# Coupled spin–phonon dynamics and chiral phonon splitting

## Conventions

We treat harmonic, undamped zone-centre motion in a magnetic insulator, with energies and masses per primitive cell. The real coordinates $q=(u,s)$ are the phonon amplitudes $u$ and the small transverse components $s$ of unit vectors along the spins. The electrons are assumed to follow the normalized, nondegenerate ground state $\psi(q)$ at constrained $q$, with $\hbar\omega$ well below the band gap.

The time dependence is $e^{-i\omega t}$ with $\omega>0$. For vectors in the $xy$ plane define

$$\epsilon=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad e_\sigma=\frac1{\sqrt2}\begin{pmatrix}1\\ i\sigma\end{pmatrix},\qquad \epsilon\,e_\sigma=i\sigma\,e_\sigma .$$

A chiral phonon here means a mode polarized along $e_\sigma$. Seen from $+z$, it turns counterclockwise for $\sigma=+1$ and clockwise for $\sigma=-1$. With the signed frequency $\nu=\sigma\omega$, the matrix $i\omega\epsilon$ acts on $e_\sigma$ as the number $-\nu$. The splitting of a doublet is $\Delta=\omega_+-\omega_-$.

## Problem 1. The equation of motion

Find the normal-mode equation of the Lagrangian

$$L=\tfrac12\dot q^TM\dot q+A(q)\cdot\dot q-\tfrac12q^TKq,\qquad A_i=i\hbar\langle\psi|\partial_i\psi\rangle .$$

Here $K$ is the Hessian of the energy at equilibrium. The spins are massless, so the spin rows and columns of $M$ vanish.

**Solution.** Since $dA_i/dt=\sum_j\dot q_j\,\partial_jA_i$, the Euler–Lagrange equations read $M\ddot q=G\dot q-Kq$, with the Berry curvature

$$G_{ij}=\partial_iA_j-\partial_jA_i=-2\hbar\,\mathrm{Im}\langle\partial_i\psi|\partial_j\psi\rangle .$$

To linear order $G$ is evaluated at $q=0$. Inserting the time dependence gives

$$D(\omega)\,q=0,\qquad D=K+i\omega G-\omega^2M. \tag{1}$$

Because $G$ is real and antisymmetric, $D$ is Hermitian for real $\omega$.

## Problem 2. A massless spin

A spin in a coherent state, with angular momentum $J=S\hbar$, points near $+z$ and has the energy $\tfrac12k|s|^2$, $k>0$. Find $G_{ss}$ and the mode frequency.

**Solution.** The state is a product of $2S$ identical spinors, each equal to $\big(1,\,(s_x+is_y)/2\big)$ to first order in $s$. Each has $\langle\partial_x\psi|\partial_y\psi\rangle=i/4$ at $s=0$ and contributes $-\hbar/2$ to $G_{xy}$. Hence

$$G_{ss}=-J\epsilon,\qquad D_{ss}=k+J\nu .$$

The single root $\nu=-k/J$ is a clockwise magnon of frequency $\omega_m=k/J$. A rotation by $\pi$ about $x$ turns the spin to $-z$ and reverses $s_y$, so a down spin has $G_{ss}=+J\epsilon$.

## Problem 3. Eliminating the spins

Reduce (1) to an equation for $u$. Then separate the part that describes spins relaxed at each $u$. Assume that $K_{ss}$ and $D_{ss}=K_{ss}+i\omega G_{ss}$ are invertible, and from here on write $M$ for the phonon block of the mass matrix.

**Solution.** The spin rows give $s=-D_{ss}^{-1}(K_{su}+i\omega G_{su})u$. The phonon rows then become $D_{\rm eff}u=0$, with

$$\begin{aligned}D_{\rm eff}={}&K_{uu}+i\omega G_{uu}-\omega^2M\\&-(K_{us}+i\omega G_{us})(K_{ss}+i\omega G_{ss})^{-1}(K_{su}+i\omega G_{su}).\end{aligned} \tag{2}$$

At $\omega=0$ the spins relax to $s=Ru$, with $R=-K_{ss}^{-1}K_{su}$. Substitute $s=Ru+s'$ in the Lagrangian. This makes $K$ block diagonal and leaves the masses and the spin blocks unchanged. The new phonon blocks are

$$K_{\rm eff}=K_{uu}+K_{us}R,\qquad G_{\rm eff}=G_{uu}+G_{us}R+R^TG_{su}+R^TG_{ss}R .$$

The off-diagonal blocks of $G$ become $C=G_{su}+G_{ss}R$ and $-C^T$. Eliminating $s'$ gives the same matrix (2) in the form

$$D_{\rm eff}=K_{\rm eff}+i\omega G_{\rm eff}-\omega^2\left[M+C^TD_{ss}^{-1}C\right]. \tag{3}$$

The spin dynamics thus enters as a frequency-dependent mass. We define the adiabatic-spin approximation by dropping the term in $C$.

## Problem 4. When does a doublet split by $G_{\rm eff}/M$?

A doublet has scalar mass $M$, $K_{uu}=M\omega_b^2\,\mathbb 1$ and $G_{uu}=g\epsilon$. It couples to the spin of Problem 2 through $K_{us}=\gamma\,\mathbb 1$ and $G_{us}=G_{su}=b\epsilon$. Find $\Delta$.

**Solution.** Here $R=-(\gamma/k)\mathbb 1$, so $G_{\rm eff}=g_{\rm eff}\epsilon$ and $C=c\epsilon$, with

$$g_{\rm eff}=g-\frac{2\gamma b}{k}-\frac{J\gamma^2}{k^2},\qquad c=b+\frac{J\gamma}{k}.$$

Define $M\omega_0^2=M\omega_b^2-\gamma^2/k$ and assume it positive. On $e_\sigma$, equation (3) gives

$$M\omega_0^2-g_{\rm eff}\,\nu-\left[M+\frac{c^2}{k+J\nu}\right]\nu^2=0 .$$

Without $c$ this is a quadratic with roots $\omega_+$ and $-\omega_-$. Their sum is the adiabatic splitting

$$\Delta_{\rm ad}=-g_{\rm eff}/M. \tag{4}$$

Now keep $c$ and put $\nu=\sigma(\omega_0+\delta_\sigma)$, assuming shifts small compared with $\omega_0$ and $|\omega_0-\omega_m|$. To first order in $g_{\rm eff}$ and $c^2$,

$$\delta_\sigma=-\frac{\sigma g_{\rm eff}}{2M}-\frac{\omega_0c^2}{2MJ(\omega_m+\sigma\omega_0)},$$

and the difference of the two shifts is

$$\Delta=-\frac{g_{\rm eff}}{M}+\frac{c^2}{MJ}\,\frac{\omega_0^2}{\omega_m^2-\omega_0^2}. \tag{5}$$

For $\omega_0\ll\omega_m$ the correction to (4) falls as $\omega_0^2/\omega_m^2$. For $\omega_0\gg\omega_m$, equation (5) tends to $-(g+b^2/J)/M$, from which $\gamma$ has dropped out.

If all the curvature comes from the spin ($g=b=0$), then $c^2/J=-g_{\rm eff}$ and

$$\frac{\Delta}{\Delta_{\rm ad}}=\frac{\omega_m^2}{\omega_m^2-\omega_0^2}.$$

This ratio is close to 1 only for a phonon well below the magnon. Above the magnon it is negative.

## Problem 5. An $E_u$ doublet of Cr₂O₃ in zero field

Cr₂O₃ has the corundum structure, space group $R\bar3c$ (as compiled by Sawada 1994). Its point group is therefore $D_{3d}$, and an $E_u$ doublet transforms as $(x,y)$ and is odd under inversion.

As a model of the magnetic order, assume two sublattices along the threefold axis $z$, number 1 up and number 2 down. Each has angular momentum $J$, and inversion exchanges them. Show that $\Delta=0$.

**Solution.** Inversion reverses $u$ and exchanges the two spins, which are axial vectors. Time reversal reverses both spins. The product of the two operations preserves the assumed order. It acts as $t\to-t$ together with

$$\Pi(u,s_1,s_2)=(-u,-s_2,-s_1),\qquad \Pi^2=1 .$$

Invariance of the equation of motion requires $\Pi K\Pi=K$ and $\Pi G\Pi=-G$, and the masses are unchanged. Thus $\Pi D\Pi=D^*$ for real $\omega$, and $Dq=0$ implies $D\,\Pi q^*=0$.

The threefold axis lets us choose each mode with a definite $\sigma$. Complex conjugation reverses $\sigma$, while $\Pi$ preserves it. Every mode therefore has a partner of opposite sense at the same frequency, and $\Delta=0$ at any ratio of phonon to magnon frequency. The coupling $\gamma\,u\cdot(s_1+s_2)$ is invariant under $\Pi$, so it is allowed but cannot split the doublet in zero field.

## Problem 6. The same doublet in an axial field

A field $B$ along $z$ breaks the symmetry of Problem 5. With unit spin vectors $n_1,n_2$, take the model energy

$$\begin{aligned}V={}&\tfrac12M\omega_b^2|u|^2+\gamma\,u\cdot(s_1+s_2)+k_e\,n_1\cdot n_2\\&-\tfrac12k_a(n_{1z}^2+n_{2z}^2)+J\omega_L(n_{1z}+n_{2z}).\end{aligned}$$

The exchange $k_e$ and the anisotropy $k_a$ are positive, and $\omega_L=g_s\mu_BB/\hbar$ with spin g-factor $g_s$. Assume $G_{us}=0$. The Lorentz force $QB\epsilon\dot u$ on an effective mode charge $Q$ gives $G_{uu}=QB\epsilon$. Find $\Delta_{\rm ad}$ and $\Delta$.

**Solution.** Expand $n_{1z}=1-|s_1|^2/2$ and $n_{2z}=-1+|s_2|^2/2$. With the two curvatures of Problem 2, the spin block on $e_\sigma$ is

$$D_{ss}=\begin{pmatrix}k_a+k_e+J(\nu-\omega_L)&k_e\\k_e&k_a+k_e-J(\nu-\omega_L)\end{pmatrix}.$$

Its determinant is $J^2[\omega_m^2-(\nu-\omega_L)^2]$, where now $\omega_m=\sqrt{k_a(k_a+2k_e)}/J$. The uncoupled magnons lie at $\omega_m\pm\omega_L$. The entries of $D_{ss}^{-1}$ sum to $2k_a/\det D_{ss}$, so (2) divided by $M$ gives

$$\omega_b^2-\omega_c\nu-\nu^2-\frac{\Lambda}{\omega_m^2-(\nu-\omega_L)^2}=0, \tag{6}$$

with $\omega_c=QB/M$ and $\Lambda=2\gamma^2k_a/(MJ^2)$. The reference state is stable, meaning that $K$ is positive definite, when $|\omega_L|<\omega_m$ and $\omega_b^2>\Lambda/(\omega_m^2-\omega_L^2)$.

By (3), the slope of the left side of (6) at $\nu=0$ is $-g_{\rm eff}/M$. Hence

$$\Delta_{\rm ad}=-\omega_c+\frac{2\Lambda\omega_L}{(\omega_m^2-\omega_L^2)^2}. \tag{7}$$

For the dynamical splitting put $\nu=\sigma(\omega_b+\delta_\sigma)$. Assume shifts small compared with $\omega_b$ and with the distance to either magnon. To first order in $\omega_c$ and $\Lambda$,

$$\delta_\sigma=-\frac{\sigma\omega_c}{2}-\frac{\Lambda}{2\omega_b\,[\omega_m^2-(\sigma\omega_b-\omega_L)^2]},$$

so that

$$\Delta=-\omega_c+\frac{2\Lambda\omega_L}{[\omega_m^2-(\omega_b-\omega_L)^2]\,[\omega_m^2-(\omega_b+\omega_L)^2]}. \tag{8}$$

This vanishes at $B=0$, as Problem 5 requires. It reduces to (7) for $\omega_b\ll\omega_m-|\omega_L|$. Far above both magnons its spin term falls as $\omega_b^{-4}$.

## Problem 7. Numbers for the Cr₂O₃ model

Evaluate the splitting at $B$ = 2 T. All of the following are assumed parameters, so the results belong to the model:

- Phonon: $\hbar\omega_b$ = 40 meV, $M$ = 20 amu, $Q/e$ = 1.
- Spins: $J/\hbar$ = 3, $g_s$ = 2, $k_e$ = 100 meV, $k_a$ = 0.1 meV.
- Coupling: $\gamma$ = 1 meV/Å.

Repeat the calculation for assumed softer doublets at 0.2, 1 and 3 meV.

**Solution.** The compiled band gap of Cr₂O₃ is 3.3 eV (middle of the range, Medasani 2019). The highest phonon energy is a fraction 0.012 of it, in line with the premise on the electrons.

The parameters give $\hbar\omega_m$ = 1.49 meV, $\hbar\omega_L$ = 0.232 meV, $\hbar\omega_c$ = 6.35 neV and $\hbar^4\Lambda$ = 0.00464 meV⁴. Both stability conditions hold for all four doublets.

Equation (7) does not contain $\omega_b$ and gives $\hbar\Delta_{\rm ad}$ = 451 neV in every case. The table compares (8) with the splitting of the two phonon roots of (6), found numerically.

| $\hbar\omega_b$ (meV) | $\omega_b/\omega_m$ | $\hbar\Delta$ from (8) (neV) | $\hbar\Delta$ from (6) (neV) |
|---|---|---|---|
| 0.2 | 0.134 | 469 | 467 |
| 1 | 0.671 | 1860 | 1830 |
| 3 | 2.01 | 41.7 | 41.7 |
| 40 | 26.8 | −6.35 | −6.35 |

The softest doublet lies well below both magnons, and its splitting exceeds the adiabatic value by 3.7 per cent. The second lies closer to the lower magnon and splits by 4.1 times the adiabatic value. The third lies above both magnons and splits by 0.093 times that value.

For the $E_u$ doublet at 40 meV, the spin term of (8) contributes 8.4 × 10⁻⁴ neV, less than a thousandth of the Lorentz term in magnitude. The clockwise mode lies higher, and the splitting is set by the curvature at fixed spins, $G_{uu}$. Using $G_{\rm eff}/M$ for this doublet gives the wrong sign and a magnitude 71 times too large.

The phonon energy $\hbar\omega_b$ is varied in the figure over a range above both magnons, at $B$ = 2 T and with the other parameters fixed, to compare the positive spin term of (8) with the magnitude of the negative Lorentz term. While the adiabatic spin term of (7) stays at 457 neV, the dynamical one falls, eventually as $\omega_b^{-4}$, and agrees with the numerical roots of (6) for the doublets at 3 and 40 meV. It crosses $\hbar\omega_c$ at 4.5 meV, where $\Delta$ changes sign, and beyond this energy the clockwise mode lies higher.

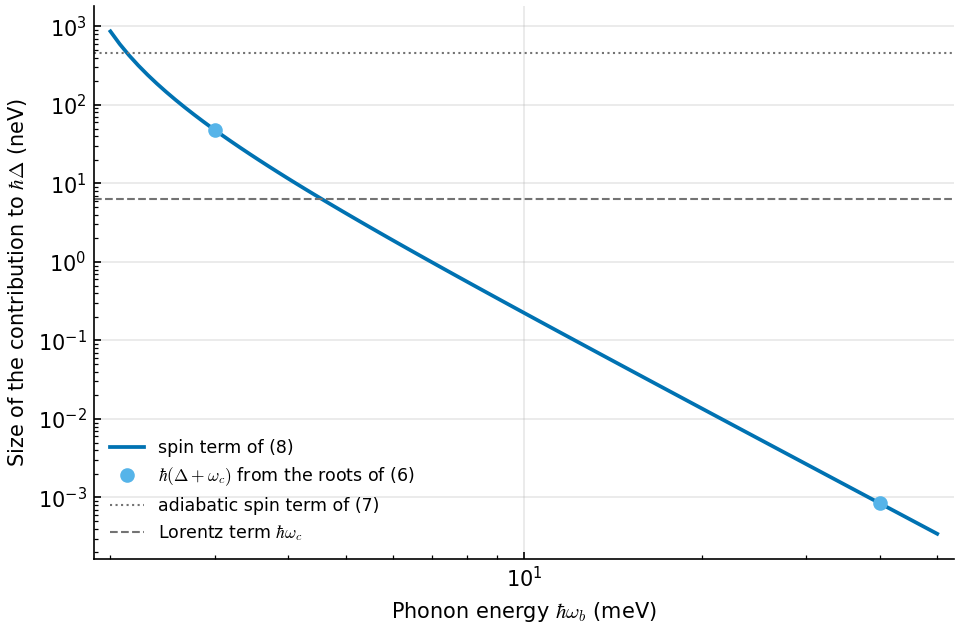

